# Spectrum of an equilateral three-spin group

Three like spins 1/2 with equal dipolar couplings give an NMR triplet with intensities 1:2:1. On an equilateral triangle the couplings are equal if the triangle is rigid with the field along its threefold axis, and they are equal on average if it reorients rapidly about that axis.

## Premises and conventions

1. Three nuclei of spin 1/2, with the same gyromagnetic ratio $\gamma>0$, sit at the corners of an equilateral triangle of fixed side $r$. The threefold axis $C_3$ is the normal through its centre.
2. A static field $B_0$ defines the $z$ axis and makes a fixed angle $\beta$ with $C_3$. The Hamiltonian consists of the Zeeman term, with one Larmor frequency $\omega_0=\gamma B_0$, and the dipolar interactions within the group. It contains no chemical shifts, scalar couplings or couplings to other spins.
3. The field is high, $d\ll\omega_0$, with $d$ defined in Eq. (1). We work to first order in $d$.
4. The temperature is high, $\hbar\omega_0\ll k_BT$, and a weak transverse radio-frequency field probes the spins in linear response.
5. The triangle is either rigid or reorients rapidly about $C_3$. The reorientation is a classical random process, independent of the spin state, with a correlation time $\tau_c$ such that $d\,\tau_c\ll1$. It consists of jumps by $\pm2\pi/3$ among three equally probable positions, or of free rotational diffusion.

Spin operators are dimensionless. The total spin is $\mathbf I=\mathbf I_1+\mathbf I_2+\mathbf I_3$, with $\mathbf I^2$ having eigenvalues $I(I+1)$ and $I_z$ having eigenvalues $M$. Frequencies are angular, and $\Omega=\omega-\omega_0$ is the offset from the Larmor frequency. In SI units the dipolar constant is

$$d=\frac{\mu_0}{4\pi}\,\frac{\gamma^2\hbar}{r^3}.\tag{1}$$

## Step 1: The secular Hamiltonian

With $\mathbf u_{ij}$ the unit vector joining nuclei $i$ and $j$, premise 2 gives

$$H=-\hbar\omega_0I_z+H_D,\qquad H_D=\hbar d\sum_{i<j}\left[\mathbf I_i\cdot\mathbf I_j-3(\mathbf u_{ij}\cdot\mathbf I_i)(\mathbf u_{ij}\cdot\mathbf I_j)\right].\tag{2}$$

In the frame rotating with the Larmor precession, a term of $H_D$ that changes $M$ by $q$ oscillates at $|q|\omega_0$. Premises 3 and 5 let us choose an interval $t_0$ that is short compared with $1/d$ but long compared with $1/\omega_0$ and, for a moving triangle, with $\tau_c$. To first order in $d\,t_0$ the rotating-frame propagator over this interval is $1-(i/\hbar)\int_0^{t_0}H_D(t)\,dt$. The spins therefore evolve under the time average of $H_D(t)$. Terms with $q\neq0$ average to zero, leaving the part that conserves $M$, called the secular part.

For a pair whose vector $\mathbf u$ has polar angles $(\theta,\chi)$ about the field,

$$\mathbf u\cdot\mathbf I_i=\cos\theta\,I_{iz}+\tfrac12\sin\theta\left(e^{-i\chi}I_{i+}+e^{i\chi}I_{i-}\right),$$

where $I_{i\pm}=I_{ix}\pm iI_{iy}$. The part of $(\mathbf u\cdot\mathbf I_i)(\mathbf u\cdot\mathbf I_j)$ that conserves $M$ is

$$\cos^2\theta\,I_{iz}I_{jz}+\tfrac14\sin^2\theta\,(I_{i+}I_{j-}+I_{i-}I_{j+}).$$

Substitute $I_{i+}I_{j-}+I_{i-}I_{j+}=2(\mathbf I_i\cdot\mathbf I_j-I_{iz}I_{jz})$ and insert the result in Eq. (2). The coefficient of $\mathbf I_i\cdot\mathbf I_j$ becomes $\tfrac12(3\cos^2\theta-1)$, and that of $I_{iz}I_{jz}$ becomes $-\tfrac32(3\cos^2\theta-1)$. Hence

$$H_D^{\rm sec}=\hbar\sum_{i<j}b_{ij}\left(3I_{iz}I_{jz}-\mathbf I_i\cdot\mathbf I_j\right),\qquad b_{ij}=\frac d2\left(1-3\cos^2\theta_{ij}\right).\tag{3}$$

## Step 2: The couplings of the triangle

Take Cartesian axes with the third along $C_3$ and the field direction at $(\sin\beta,0,\cos\beta)$. Label the sides 1→2, 2→3 and 3→1 by $k=0,1,2$. They point along $(\cos\varphi_k,\sin\varphi_k,0)$, with $\varphi_k=\varphi+2\pi k/3$, where $\varphi$ is the rotation angle of the triangle. The scalar product with the field direction gives $\cos\theta_k=\sin\beta\cos\varphi_k$. Using $\cos^2\varphi_k=\tfrac12(1+\cos2\varphi_k)$, the coupling of side $k$ is

$$b_k=\frac d4\left(3\cos^2\beta-1\right)-\frac{3d}{4}\sin^2\beta\,\cos2\varphi_k.\tag{4}$$

The three numbers $e^{2i\varphi_k}$ are equally spaced on the unit circle, and so are the three numbers $e^{4i\varphi_k}$. Each set sums to zero, so

$$\sum_k\cos2\varphi_k=0,\qquad\sum_k\cos^22\varphi_k=\frac32.\tag{5}$$

**Rigid triangle.** By Eq. (5) the three cosines cannot be equal: a zero sum would make each of them zero, contradicting the sum of squares. The couplings are therefore equal if and only if $\sin\beta=0$, that is, with the field along $C_3$. Their common value is then

$$b=\frac d2.\tag{6}$$

**Rapidly reorienting triangle.** By Step 1 each coupling is replaced by its time average. Under jumps, each pair of nuclei spends equal time at the three azimuths $\varphi_k$, and the last term of Eq. (4) averages to zero by Eq. (5). Under rotational diffusion the azimuth is uniformly distributed, and the same term again averages to zero. At any $\beta$ the three pairs thus share the coupling

$$b=\frac d4\left(3\cos^2\beta-1\right).\tag{7}$$

## Step 3: Energy levels

A common coupling $b$ can be taken outside the sum in Eq. (3). For spins 1/2, $I_{iz}^2=\tfrac14$ and $\mathbf I_i^2=\tfrac34$, so squaring the total spin operators gives

$$I_z^2=\frac34+2\sum_{i<j}I_{iz}I_{jz},\qquad\mathbf I^2=\frac94+2\sum_{i<j}\mathbf I_i\cdot\mathbf I_j.$$

The constants cancel in the combination $3I_z^2-\mathbf I^2$, and therefore

$$H_D^{\rm sec}=\frac{\hbar b}{2}\left(3I_z^2-\mathbf I^2\right).\tag{8}$$

This operator and the Zeeman term are both diagonal in states of definite $I$ and $M$, with total energy

$$E(I,M)=-\hbar\omega_0M+\frac{\hbar b}{2}\left[3M^2-I(I+1)\right].\tag{9}$$

The secular dipolar energy thus depends on the state through $M^2$ and $I$ alone.

The allowed values of $I$ follow from the addition of angular momenta. Spins 1 and 2 combine to $I_{12}=1$ or $0$. Adding spin 3 to $I_{12}=1$ gives $I=3/2$ and $I=1/2$, and adding it to $I_{12}=0$ gives a second $I=1/2$. The eight states form one quartet and two doublets.

By Eq. (9), the quartet states with $M=\pm3/2$ are shifted by $+\tfrac32\hbar b$, and those with $M=\pm1/2$ by $-\tfrac32\hbar b$. The doublets are unshifted, because for them $3M^2=I(I+1)=\tfrac34$.

## Step 4: Line positions and intensities

Since the nuclei have the same $\gamma$, a radio-frequency field along $x$ couples to $I_x=\tfrac12(I_++I_-)$. This operator commutes with $\mathbf I^2$ and with $(\mathbf I_1+\mathbf I_2)^2$, so transitions stay within one multiplet and change $M$ by one. For $\gamma>0$, absorption takes $M$ to $M-1$. Equation (9) gives its offset:

$$\Omega=\frac{E(I,M-1)-E(I,M)}{\hbar}-\omega_0=-3b\left(M-\tfrac12\right).\tag{10}$$

By Fermi's golden rule, the net absorption rate is proportional to the population difference times the squared matrix element. Under premise 4 a state of energy $E$ has population $\tfrac18(1-E/k_BT)$. To leading order in $d/\omega_0$, every allowed transition then has the same population difference, $\hbar\omega_0/8k_BT$. The relative intensities are the squared matrix elements of the lowering operator,

$$W=\left|\langle I,M-1|I_-|I,M\rangle\right|^2=I(I+1)-M(M-1).\tag{11}$$

| Multiplet | Transition in $M$ | Offset $\Omega$ | Weight $W$ |
|---|---|---|---|
| Quartet | $3/2\to1/2$ | $-3b$ | 3 |
| Quartet | $1/2\to-1/2$ | $0$ | 4 |
| Quartet | $-1/2\to-3/2$ | $+3b$ | 3 |
| First doublet | $1/2\to-1/2$ | $0$ | 1 |
| Second doublet | $1/2\to-1/2$ | $0$ | 1 |

Three transitions coincide at zero offset, with combined weight $4+1+1=6$. The three lines therefore have weights 3:6:3.

## Result

Under premises 1 to 5, and with equal couplings, the spectrum normalised to unit area is the 1:2:1 triplet

$$g(\Omega)=\tfrac14\,\delta(\Omega+3b)+\tfrac12\,\delta(\Omega)+\tfrac14\,\delta(\Omega-3b).\tag{12}$$

Inserting Eqs. (6) and (7) gives the line positions:

$$\text{rigid, field along }C_3:\qquad\Omega=0,\ \pm\tfrac32d,\tag{13}$$

$$\text{fast reorientation about }C_3:\qquad\Omega=0,\ \pm\tfrac34d\left(3\cos^2\beta-1\right).\tag{14}$$

The two cases agree at $\beta=0$, where rotation about $C_3$ keeps every side perpendicular to the field. For the reorienting group the triplet collapses to a single line at the magic angle $\beta_m$, defined by $\cos^2\beta_m=1/3$.

The angle $\beta$ runs from the field along $C_3$ to the field in the plane of the triangle in the plot below, which shows the three line positions of Eq. (14) in units of the fixed dipolar constant $d$. The satellites start at the rigid-triangle values $\pm\tfrac32d$, cross the unshifted central line at $\beta_m$ (54.7°), and reach $\mp\tfrac34d$ at $\beta=\pi/2$, where the splitting is half that at $\beta=0$.

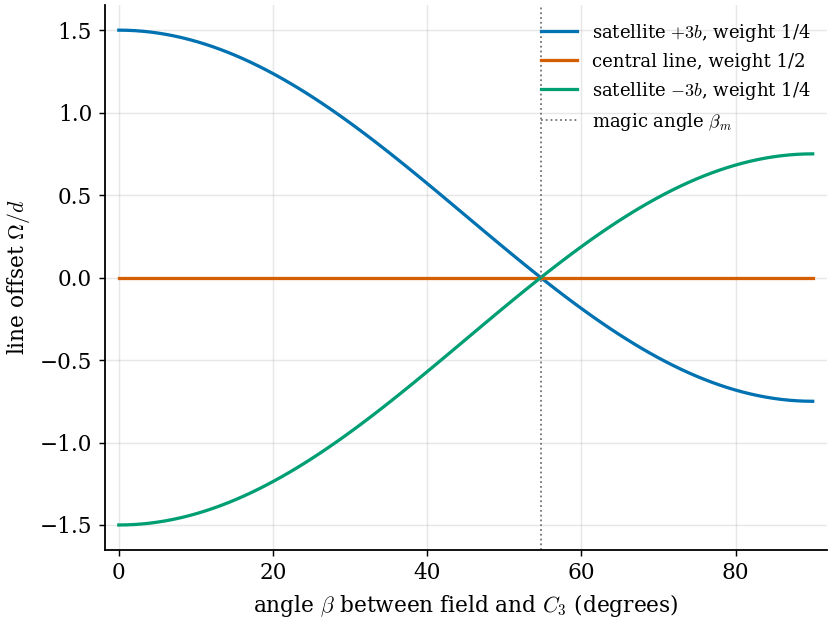

## Consequences for a powder

Let the $C_3$ axes of reorienting groups be distributed isotropically, so that $x=|\cos\beta|$ is uniform between 0 and 1. With $\Delta=3d/4$, one satellite lies at $\Omega=\Delta(3x^2-1)$. Its distribution is

$$p(\Omega)=\left|\frac{\mathrm dx}{\mathrm d\Omega}\right|=\frac{1}{2\sqrt{3\Delta(\Delta+\Omega)}},\qquad-\Delta<\Omega\le2\Delta,$$

and zero elsewhere. The other satellite is its mirror image, so

$$g_{\rm powder}(\Omega)=\tfrac12\,\delta(\Omega)+\tfrac14\left[p(\Omega)+p(-\Omega)\right].\tag{15}$$

Half the intensity remains in the central line. The rest forms a pattern with singularities at $\pm3d/4$ and outer edges at $\pm3d/2$.

The second moment of Eq. (12) is $\langle\Omega^2\rangle=\tfrac92b^2$. This agrees with Van Vleck's formula, which for three like spins 1/2 with the Hamiltonian of Eq. (3) at high temperature reads $\langle\Omega^2\rangle=\tfrac32\sum_kb_k^2$. That formula also covers unequal couplings, so Eqs. (4) and (5) give, for a rigid triangle at any $\beta$,

$$\langle\Omega^2\rangle_{\rm rigid}=\frac{9}{32}d^2\left(3\cos^2\beta-1\right)^2+\frac{81}{64}d^2\sin^4\beta.\tag{16}$$

The first term equals $\tfrac92b^2$ with $b$ from Eq. (7), so fast reorientation removes the second term. The isotropic averages of $(3\cos^2\beta-1)^2$ and $\sin^4\beta$ are $4/5$ and $8/15$. The powder second moment is therefore $\tfrac{9}{10}d^2$ for rigid groups and $\tfrac{9}{40}d^2$ for reorienting groups, a reduction by a factor of 4.

## Numerical illustration: H₃O⁺ in hydronium alunite

We model the three protons of an H₃O⁺ ion in hydronium alunite as an isolated equilateral group obeying premises 1 to 5. The assumed parameters are a side $r$ of 1.6 Å, a value of $\gamma/2\pi$ of 42.6 MHz/T and, when the ion reorients, a correlation time of 1 ns. The results belong to this model and are not measured properties of the mineral.

At 9.4 T and 300 K, the Larmor frequency $\omega_0/2\pi$ is 400 MHz, and Eq. (1) gives a dipolar constant $d/2\pi$ of 29.4 kHz. The ratios in premises 3, 4 and 5 are all much smaller than 1: $d/\omega_0$ is 7.3 × 10⁻⁵, $\hbar\omega_0/k_BT$ is 6.4 × 10⁻⁵, and $d\,\tau_c$ is 1.8 × 10⁻⁴.

For the rigid ion with the field along $C_3$, Eq. (13) puts the satellites at ±44.0 kHz. For the reorienting ion, Eq. (14) gives:

| Angle $\beta$ | Satellite offsets $\Omega/2\pi$ (kHz) |
|---|---|
| $0$ | ±44.0 |
| $\pi/6$ | ±27.5 |
| $\pi/4$ | ±11.0 |
| $\beta_m$ (54.7°) | 0 |
| $\pi/2$ | ±22.0 |

A powder of reorienting model ions shows a central line with half the total intensity, two singularities 44.0 kHz apart, and outer edges at ±44.0 kHz. Its root-mean-square width $\sqrt{\langle\Omega^2\rangle}/2\pi$ is 13.9 kHz, half the 27.9 kHz of a powder of rigid ions.